# Radiative association of two atoms: the semiclassical cross section

## Statement

Two atoms that approach on a potential $V(R)$ become a molecule if they emit a photon that leaves them bound in a lower electronic state with potential $V_l(R)$. Under the premises below, the cross section for this process is

$$\sigma(E)=4\pi p\sqrt{\frac{\mu}{2E}}\int_0^\infty b\,db\int_{R_c}^\infty\frac{A(R,E)\,dR}{\sqrt{1-V(R)/E-b^2/R^2}},\tag{1}$$

where the rate of emission into bound states is

$$A(R,E)=\frac{\Delta V(R)^3\,d(R)^2}{3\pi\varepsilon_0\hbar^4c^3}\,\Theta\big(\Delta V(R)-E\big).\tag{2}$$

Here $R$ is the internuclear distance, $\mu$ the reduced mass, $b$ the impact parameter and $E>0$ the collision energy in the centre-of-mass frame. The turning point $R_c$ is the outermost zero of the denominator. The gap is $\Delta V=V-V_l$, and $d$ is the electronic transition dipole moment. The step function $\Theta$ is 1 for a positive argument and 0 otherwise. Units are SI.

The premises are these:

1. Two electronic states take part. Both potentials are smooth and tend to zero at large $R$, the gap is positive, and $V$ rises without bound as $R\to0$.
2. The nuclei move classically on $V$. The states of the separated atoms are equally populated, so the fraction $p$ of collisions that follow $V$ is the degeneracy of the entrance state divided by the product of the atomic degeneracies.
3. The emission is spontaneous electric-dipole emission, at the rate that holds for nuclei clamped at the instantaneous distance.
4. The emission leaves the positions and velocities of the nuclei unchanged (the classical Franck–Condon principle).
5. A product counts as a molecule when its energy lies below the dissociation limit.
6. The emission probability is kept to first order in $d^2$.

## Problem 1. The emission rate at a fixed distance

Show that the entrance state decays to the lower state at the rate

$$A_s(R)=\frac{\Delta V^3d^2}{3\pi\varepsilon_0\hbar^4c^3}.\tag{3}$$

Here $d^2=\sum_f|\mathbf d_f|^2$, where $\mathbf d_f$ is the dipole matrix element from one component of the entrance state to component $f$ of the lower state. The sum is taken to be the same for each entrance component.

**Solution.** The photon has angular frequency $\omega=\Delta V/\hbar$. In a quantisation volume $\mathcal V$, the squared matrix element for creating a photon with real polarisation vector $\mathbf e$ is

$$\frac{\hbar\omega}{2\varepsilon_0\mathcal V}\,|\mathbf e\cdot\mathbf d_f|^2.$$

The number of modes per unit energy and unit solid angle is $\mathcal V\omega^2/[(2\pi c)^3\hbar]$ for each polarisation.

For a real vector $\mathbf d_f$ at an angle $\theta$ to the direction of emission, the two polarisations together give $|\mathbf d_f|^2\sin^2\theta$. The integral of $\sin^2\theta$ over all directions is $8\pi/3$. The real and imaginary parts of a complex $\mathbf d_f$ contribute additively, so the same factor applies to it. Fermi's golden rule, summed over $f$, then gives

$$A_s=\frac{2\pi}{\hbar}\,\frac{\hbar\omega}{2\varepsilon_0\mathcal V}\,\frac{\mathcal V\omega^2}{(2\pi c)^3\hbar}\,\frac{8\pi}{3}\,d^2=\frac{\omega^3d^2}{3\pi\varepsilon_0\hbar c^3}.$$

Inserting $\omega=\Delta V/\hbar$ yields (3).

## Problem 2. Which emissions bind the pair

A photon is emitted at a point $R$ of a trajectory with given $E$ and $b$. Show that binding is equivalent to $\Delta V(R)>E$, whatever the impact parameter, and so obtain (2).

**Solution.** The initial relative speed is $v=\sqrt{2E/\mu}$, and the conserved angular momentum is $L=\mu vb$. The centrifugal energy $L^2/(2\mu R^2)$ therefore equals $Eb^2/R^2$. Before the emission,

$$E=\tfrac12\mu\dot R^2+\frac{Eb^2}{R^2}+V(R).\tag{4}$$

By premise 4 the first two terms are the same after the emission, while $V$ is replaced by $V_l$. The nuclei are left with the energy

$$E'=\tfrac12\mu\dot R^2+\frac{Eb^2}{R^2}+V_l(R)=E-\Delta V(R).$$

Premise 5 requires $E'<0$, that is, $\Delta V(R)>E$. Multiplying (3) by the step function of this condition gives (2).

The radial kinetic energy is not negative, so $E'<0$ implies $V_l+Eb^2/R^2<0$ at the point of emission. The effective potential of the lower state thus imposes no further condition. The impact parameter enters through the distances that the trajectory reaches and the time that it spends at each.

## Problem 3. The probability in one collision

Show that, to first order in $d^2$, a collision on $V$ ends in a molecule with probability

$$P(E,b)=\sqrt{\frac{2\mu}{E}}\int_{R_c}^\infty\frac{A(R,E)\,dR}{\sqrt{1-V/E-b^2/R^2}},\tag{5}$$

and bound the term that is dropped.

**Solution.** Any emission, binding or not, removes the pair from the entrance state. The probability of still being in that state at time $t$ is

$$S(t)=\exp\Big(-\int_{-\infty}^tA_s\,dt'\Big),$$

and the probability of a binding emission is $\int AS\,dt$. Let $N=\int A_s\,dt$ and $P=\int A\,dt$, both taken over the whole trajectory. Since $1-N\le e^{-N}\le S\le1$, the binding probability lies between $(1-N)P$ and $P$. Both $N$ and $P$ are proportional to $d^2$. Hence $P$ is the first-order probability, and the dropped term is at most $NP$.

To turn the time integral into one over distance, solve (4) for the radial speed:

$$|\dot R|=v\sqrt{1-V/E-b^2/R^2}.$$

A pair that comes from infinity turns back at the first zero of this speed that it meets, which is the outermost zero $R_c$. Each distance beyond $R_c$ is passed twice, inward and outward, with the same speed. Thus $P=2\int_{R_c}^\infty A\,dR/|\dot R|$, and $2/v=\sqrt{2\mu/E}$ gives (5).

## Problem 4. The cross section

Prove (1). Show also that for straight trajectories it reduces to $\sigma v=p\int A\,d^3R$.

**Solution.** In a uniform incident flux $j$, the number of collisions per unit time with impact parameter between $b$ and $b+db$ is $2\pi jb\,db$. A fraction $p$ of them follow $V$, and each of these yields a molecule with probability $P$. The cross section is the number of molecules formed per unit time divided by $j$:

$$\sigma=2\pi p\int_0^\infty P(E,b)\,b\,db.$$

Inserting (5) and using $2\pi\sqrt{2\mu/E}=4\pi\sqrt{\mu/2E}$ gives (1).

On a straight trajectory with path coordinate $s$, one has $dt=ds/v$. The product $2\pi b\,db\,ds$ is the volume element in cylindrical coordinates, so $\sigma v=p\int A\,d^3R$.

## Problem 5. Reduction to a single integral

Define

$$B(R)=R^2\Big(1-\frac{V(R)}{E}\Big),\qquad M(R)=\min_{R'\ge R}B(R'),$$

and let $R_t$ be the outermost zero of $B$, the turning point of a head-on collision. Show that

$$\sigma=4\pi p\sqrt{\frac{\mu}{2E}}\int_{R_t}^\infty A\,R\,\Big[\sqrt B-\sqrt{B-M}\Big]\,dR,\tag{6}$$

and that $\sigma$ is bounded above by

$$\sigma_+=4\pi p\sqrt{\frac{\mu}{2E}}\int_{R_t}^\infty A\,R^2\sqrt{1-V/E}\;dR.\tag{7}$$

**Solution.** The expression under the root in the denominator of (1) is $(B-b^2)/R^2$. A trajectory passes the distance $R$ if this is positive at $R$ and at every larger distance, that is, if $b^2<M(R)$. The region of integration in (1) is therefore $R>R_t$, $0\le b<\sqrt{M(R)}$.

The integrand is not negative, so Tonelli's theorem allows the order of integration to be exchanged. By Problem 2, $A$ does not depend on $b$, and the inner integral is

$$\int_0^{\sqrt M}\frac{R\,b\,db}{\sqrt{B-b^2}}=R\Big[\sqrt B-\sqrt{B-M}\Big].$$

This proves (6). Dropping the second root gives (7). If $B$ increases for all $R>R_t$, then $M=B$ and $\sigma=\sigma_+$.

Suppose instead that $B$ has a local minimum at $R_o$ and is larger at all greater distances, and put $b_c^2=B(R_o)$. The radial kinetic energy is $E(B-b^2)/R^2$. For $b=b_c$ it vanishes at $R_o$ together with its derivative, so $R_o$ is the top of a centrifugal barrier. Trajectories with $b<b_c$ cross the barrier and are said to be captured, while those with $b>b_c$ turn back outside it. The second root in (6) removes the region behind the barrier that is energetically allowed for $b>b_c$ but is not reached from infinity.

## Problem 6. The capture limit

Let the entrance potential be barrierless: it has a simple zero at $R_0$, is negative for all $R>R_0$, and behaves as $-C_6/R^6$ at large $R$. Let $A_s$ be continuous and $A_sR^3$ integrable at infinity. Show that $\sigma/\sigma_{\rm cap}\to1$ as $E\to0$, where

$$\sigma_{\rm cap}=\frac{3\pi}{2}\Big(\frac{2C_6}{E}\Big)^{1/3}pP_0,\qquad P_0=\sqrt{2\mu}\int_{R_0}^\infty\frac{A_s\,dR}{\sqrt{-V}}.\tag{8}$$

Show further that, if $E^{1/3}\sigma$ is bounded, the thermal rate coefficient approaches, as $T\to0$,

$$k_{\rm cap}=2^{11/6}\sqrt\pi\;\Gamma(\tfrac23)\;pP_0\,\frac{C_6^{1/3}(k_BT)^{1/6}}{\mu^{1/2}}.\tag{9}$$

Here $T$ is the temperature, $k_B$ is Boltzmann's constant and $\Gamma$ is the gamma function.

**Solution.** At any fixed $R>R_0$, $B$ grows as $1/E$ when $E\to0$, so its minimum moves out into the tail of the potential. There $B\simeq R^2+C_6/(ER^4)$, and setting the derivative to zero gives

$$R_o\simeq\Big(\frac{2C_6}{E}\Big)^{1/6},\qquad b_c^2\simeq\frac32\Big(\frac{2C_6}{E}\Big)^{1/3}.$$

Write the bracket in (6) as $M/(\sqrt B+\sqrt{B-M})$ and divide by $\pi pb_c^2$:

$$\frac{\sigma}{\pi pb_c^2}=\sqrt{2\mu}\int_{R_t}^\infty\frac{A}{\sqrt{E-V}}\;\frac{M}{b_c^2}\;\frac{2\,dR}{1+\sqrt{1-M/B}}.\tag{10}$$

The range splits into three parts.

*Between $R_0$ and $R_o$.* At fixed $R$ and small enough $E$, one has $A=A_s$ and $M=b_c^2$, and $M/B$ vanishes as $E^{2/3}$. The integrand therefore tends to $A_s/\sqrt{-V}$. Because $M\le b_c^2$, it is at most $2A_s/\sqrt{-V}$, which is integrable by the premises. By dominated convergence this part tends to $P_0$.

*Between $R_t$ and $R_0$.* The width of this interval is of order $E$, and $B\le R^2$ within it. Its contribution to (6) is at most of order $E^{1/2}$ and vanishes.

*Beyond $R_o$.* Here $1-V/E$ is bounded. By (7), and because $E^{-1/2}/b_c^2$ is asymptotically proportional to $R_o$, this part of (10) is at most a constant times

$$R_o\int_{R_o}^\infty A_sR^2\,dR\le\int_{R_o}^\infty A_sR^3\,dR,$$

which tends to zero.

Thus $\sigma\simeq\pi b_c^2\,pP_0$, which is (8). The three factors are the capture cross section, the statistical weight, and the probability (5) for a head-on collision in the limit of zero energy.

The rate coefficient is the average of $\sigma v$ over a Maxwell distribution. With $x=E/k_BT$,

$$k(T)=\sqrt{\frac{8k_BT}{\pi\mu}}\int_0^\infty\sigma(xk_BT)\,x\,e^{-x}\,dx.$$

If $E^{1/3}\sigma$ is bounded, dominated convergence allows $\sigma$ to be replaced by $\sigma_{\rm cap}$ as $T\to0$. The remaining integral is $\int_0^\infty x^{2/3}e^{-x}dx=\tfrac23\Gamma(\tfrac23)$, and collecting the factors gives (9).

## Problem 7. A pair of Lennard-Jones curves

With $z=(R_e/R)^2$, assume a constant transition dipole $d$ and the model potentials

$$V=D(z^6-2z^3),\qquad V_l=D(z^6-4z^3).\tag{11}$$

The upper well has depth $D$ at $R_e$, and the lower well has depth $4D$ at $2^{-1/6}R_e$. Define

$$\eta=\frac ED,\qquad\tau=R_e\sqrt{\frac{2\mu}{D}},\qquad A_e=\frac{(2D)^3d^2}{3\pi\varepsilon_0\hbar^4c^3}.$$

Show that

$$\sigma=\sigma_0\,\frac{J(\eta)}{\eta},\qquad\sigma_0=\pi pR_e^2A_e\tau,\tag{12}$$

where $J$ is a function of $\eta$ alone. Find $J$, the energy above which $\sigma$ vanishes, and $P_0$.

**Solution.** The gap is $\Delta V=2Dz^3$, so $A_s=A_ez^9$. The binding condition $\Delta V>E$ becomes $z>z_E$, with $z_E^3=\eta/2$. The function $B$ is

$$B=\frac{R_e^2}{\eta}\,\beta(z),\qquad\beta(z)=\frac\eta z+2z^2-z^5.$$

It vanishes at $z_t$, where $z_t^3=1+\sqrt{1+\eta}$. Its stationary points follow from

$$\beta'(z)=-\frac{5z^6-4z^3+\eta}{z^2}=0.$$

For $\eta\ge4/5$, $\beta$ decreases monotonically with $z$, so $M=B$. For $\eta<4/5$, $\beta$ has a minimum at $z_o$, where

$$z_o^3=\frac{2-\sqrt{4-5\eta}}{5}=\frac{\eta}{2+\sqrt{4-5\eta}},$$

and a maximum at a point with $z^3>2/5$. Put $\beta_o=\beta(z_o)$, so that $b_c=R_e\sqrt{\beta_o/\eta}$. Beyond its maximum, $\beta$ falls back to $\beta_o$ at a point $z_1<z_t$. Then $M=b_c^2$ for $z_o<z<z_1$, and $M=B$ in the rest of the range.

For $\eta<4/5$ the formulas above give $z_o^3<\eta/2<2/5$, and hence $z_o<z_E<z_1$. In this model, therefore, every binding emission at these energies takes place behind the centrifugal barrier.

In (6), substitute $R\,|dR|=\tfrac12R_e^2z^{-2}dz$ and $4\pi\sqrt{\mu/2E}=2\pi\tau/(R_e\sqrt\eta)$. The result is (12), with

$$J=\int_{z_E}^{z_t}z^7\sqrt\beta\;dz-\int_{z_E}^{z_1}z^7\sqrt{\beta-\beta_o}\;dz.\tag{13}$$

The second integral is absent for $\eta\ge4/5$. The first integral, used alone in (12), gives $\sigma_+$.

The range of emission closes when $z_E=z_t$, that is, when $\eta/2-1=\sqrt{1+\eta}$. The root is $\eta=8$. For $E\ge8D$ no point on any trajectory has a gap larger than $E$, and $\sigma=0$.

The model meets the premises of Problem 6, with $C_6=2DR_e^6$, with $R_0$ at $z^3=2$, and with $A_s\propto R^{-18}$. The substitution $z^3=2t$ turns $P_0$ into a beta integral:

$$P_0=\frac{A_e\tau}{2}\int_0^{2^{1/3}}\frac{z^6\,dz}{\sqrt{2-z^3}}=\kappa A_e\tau,\qquad\kappa=\frac{2^{5/6}\sqrt\pi\;\Gamma(7/3)}{3\,\Gamma(17/6)}.\tag{14}$$

The constant $\kappa$ equals 0.727. The product $E^{1/3}\sigma$ has a finite limit at $E=0$, is continuous, and vanishes beyond $8D$. It is therefore bounded, and (9) applies.

## Problem 8. A model of C + O → CO

Describe the association of carbon and oxygen atoms, with masses of 12 amu and 16 amu, by the curves (11). Assume that each atom is in a $^3P$ term with 9 equally populated states and no fine-structure splitting. Assume that the entrance state is a $^1\Pi$ state with 2 components and that the lower state is a $^1\Sigma^+$ state.

The assumed model parameters are a well depth $D$ of 3 eV, a distance $R_e$ of 1.25 Å and a transition dipole $d$ of 1 debye. All results below belong to this model. Find the cross section from 0.001 eV to 5 eV, compare it with (7) and (8), and evaluate the limiting rate coefficient (9).

**Solution.** The reduced mass is $\mu=m_{\rm C}m_{\rm O}/(m_{\rm C}+m_{\rm O})$, or 6.86 amu. By premise 2 the weight $p$ is 2 divided by the square of 9, or 0.0247. The lower well has a depth of 12 eV at 1.11 Å, and the entrance potential has a coefficient $C_6$ of 22.9 eV Å⁶.

The definitions in Problem 7 give an emission rate $A_e$ of 3.55 × 10⁷ s⁻¹ and a time $\tau$ of 2.72 × 10⁻¹⁴ s. The scale $\sigma_0$ of the cross section is then 1.17 × 10⁻²³ cm².

By (14), the probability $P_0$ is 7.03 × 10⁻⁷. In a head-on collision at vanishing energy every emission binds, so $N=P_0$. By Problem 3, the relative error of the first-order probability for that collision is at most $P_0$.

Numerical evaluation of (13) gives the following values.

| $E$ (eV) | $b_c$ (Å) | $\sigma$ (cm²) | $\sigma/\sigma_{\rm cap}$ | $\sigma_+/\sigma$ |
|---|---|---|---|---|
| 0.001 | 7.33 | 2.92 × 10⁻²² | 0.998 | 69.3 |
| 0.01 | 4.99 | 1.34 × 10⁻²² | 0.989 | 15.1 |
| 0.1 | 3.40 | 6.01 × 10⁻²³ | 0.953 | 3.49 |
| 1 | 2.30 | 2.42 × 10⁻²³ | 0.827 | 1.15 |
| 5 | no barrier | 1.16 × 10⁻²³ | 0.680 | 1 |

The cross section falls from each row to the next. In the first three rows it differs from the capture limit (8) by less than a tenth. As $E\to0$ the first integral in (13) tends to a positive constant, so $\sigma_+$ grows as $1/E$ while $\sigma$ grows as $E^{-1/3}$, and their ratio diverges.

The cross section follows the capture limit $\sigma_{\rm cap}$ at low energy, far below the bound $\sigma_+$, and joins that bound as the centrifugal barrier disappears. The figure shows all three against $E$ for $D$ = 3 eV, $R_e$ = 1.25 Å and $d$ = 1 debye. At the highest energies $\sigma$ drops steeply, because the range of distances in which an emission binds the pair is closing.

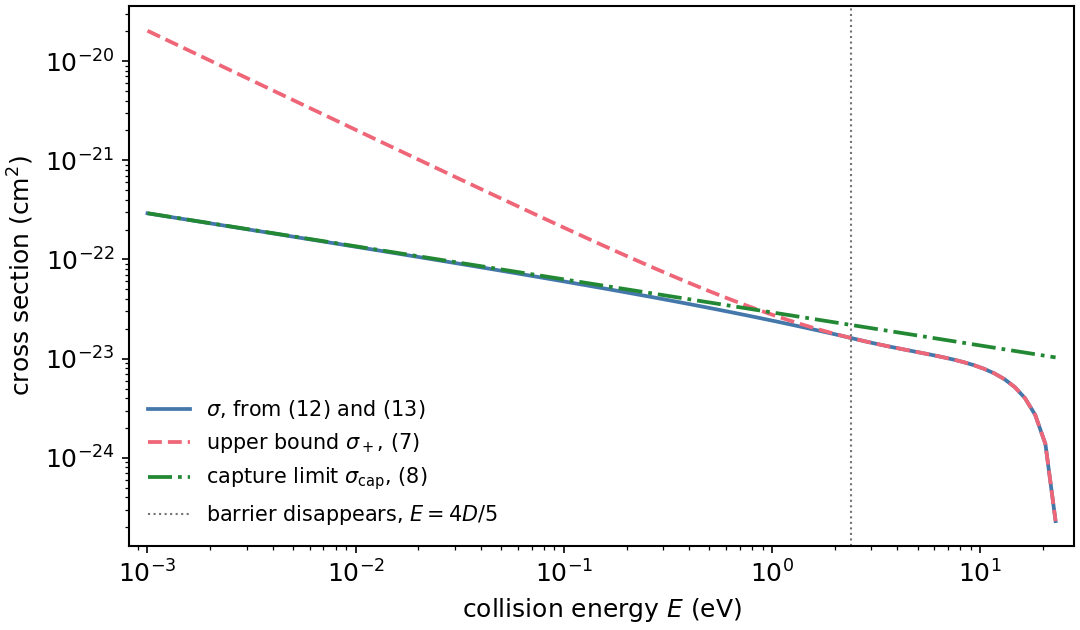

The last row lies above $4D/5$, or 2.40 eV, where the barrier disappears and $\sigma=\sigma_+$. The cross section vanishes above $8D$, or 24 eV.

In the capture limit the model forms molecules with a cross section equal to $\pi b_c^2$ times $pP_0$, and this factor is 1.74 × 10⁻⁸. The limiting law (9), proportional to $T^{1/6}$, gives a rate coefficient $k_{\rm cap}$ of 4.88 × 10⁻¹⁸ cm³ s⁻¹ at 10 K and 7.16 × 10⁻¹⁸ cm³ s⁻¹ at 100 K.